# Cell size for the donor level: 6 a* is enough

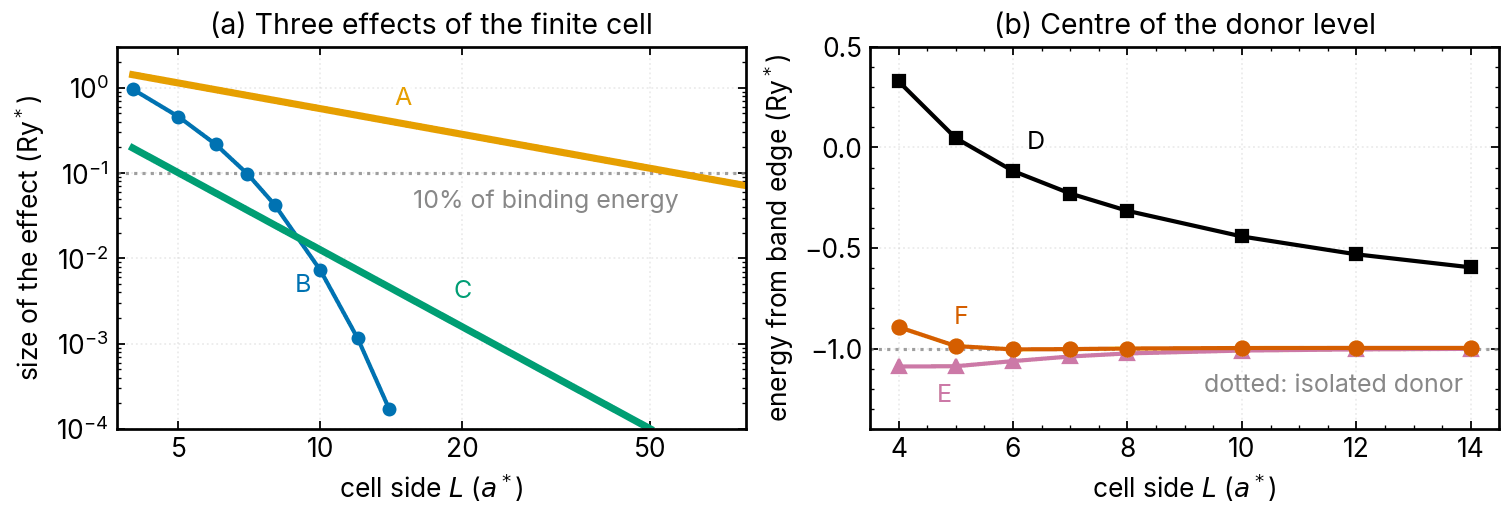

Hi Tendai,

You asked whether the donor level needs the 10 a* cell or whether 6 a* will do, with an error of at most 2% of the binding energy. **Take 6 a\*, on three conditions:** sample the level at $\mathbf k=(\pi/2L)(1,1,1)$, subtract shift A, and add back shift C. The larger cell has $(10/6)^3\approx4.6$ times the volume, and you don't need it.

The curves come from an effective-mass model: one electron in the field of a periodic array of ionized donors, with a uniform neutralizing background. The host has a single isotropic valley, and core corrections are left out. Energies are in Ry\*, the binding energy of the isolated donor, and lengths are in a\*, its effective Bohr radius.

**What the three effects are**

Panel (a) tells them apart by how they fall.

- **A** drops one decade per decade of $L$. The background and the donor's images raise the potential near the donor relative to the cell average, which fixes the band edge. The shift is $5.67/L$.
- **C** drops three decades per decade. It comes from the curvature that the background gives the potential across the orbital, so it depends on the orbital's size. Its magnitude is $12.6/L^3$, and it lowers the level.
- **B** bends downwards even on logarithmic axes, so it beats any fixed power of $L$. It is the width of the band that forms because neighbouring donor orbitals overlap, and it falls essentially exponentially.

**Which one is large**

A is, everywhere in the plot. At 6 a\* it is almost as large as the binding energy. Follow it to the dotted line to see what cell you would need for a 10% error if you left it in. Your 2% would take $L=5.67/0.02\approx280$ a\*, about a hundred thousand times the volume of the 6 a\* cell. So never try to converge A away. It is known in advance, and subtracting it costs nothing.

Panel (b) shows what the subtraction does to the centre of the band. D is the raw result, E has A removed, and F also has C added back. At 6 a\*, E still lies about 0.06 Ry\* too deep, three times your tolerance. The formula for C gives $12.6/6^3=0.058$ Ry\*, which accounts for the gap. Look at where F sits at the same $L$: the two corrections bring the centre well inside your tolerance.

**Why the k-point matters**

B at 6 a\* is about 0.2 Ry\*. The Γ point is the bottom of the band, half a width below the centre, so a Γ-only run would come out about 0.1 Ry\* too deep even with both shifts corrected. At the k-point above, the nearest-neighbour hopping terms vanish. What remains there, from more distant hopping and higher orders of the image potential, is below 0.01 Ry\* for cells of 5 to 7 a\*. That is the accuracy you are buying.

If your code only does Γ, 8 a\* just misses: half of B is still 0.021 Ry\*. At 10 a\* you can be lazy: Γ only, with A subtracted and C ignored, leaves the level between 1 and 2% too deep. That convenience is all the big cell would give you.

For other tolerances, compare C with half of B, the error of a Γ-only run. At 7 a\* half of B is the larger (0.049 against 0.037 Ry\*), so in smaller cells the k-point deserves your attention first. By 8 a\* the order has reversed, and C comes first.

**Don't go below 5 a\***

Look at the first two triangles of E. They are level with each other, so a convergence test on the band centre would pass from 4 to 5 a\*, while both values are roughly 9% too deep. The plateau is a cancellation. Going from 5 down to 4 a\*, the pull of C doubles from 0.1 to 0.2 Ry\*, and an upward shift of about 0.1 Ry\* that neither formula contains makes up the difference. F exposes that shift at its first point, where it leaves the dotted line.

Your k-point largely escapes that shift, so with only A removed the level there would move by roughly 0.1 Ry\* and warn you. But even there the two formulas miss by about 0.02 Ry\* at 4 a\*, which is your whole tolerance. Test convergence with both shifts corrected.

**In real units**

For a host with band mass 0.2 and dielectric constant 10, a\* is 2.65 nm and Ry\* is 27.2 meV. Your cell is then 15.9 nm wide, and your tolerance is about 0.5 meV. With four valence electrons per atom and $r_s=2\,a_0$, that makes roughly $2.0\times10^5$ atoms, against $9.3\times10^5$ for the 10 a\* cell.

One condition on all of this: keep the donor level empty if you use a semilocal functional. Once filled, the electron repels itself, and the level rises to about −0.09 Ry\* even for an isolated donor. No cell size repairs that.

Best,
Ilse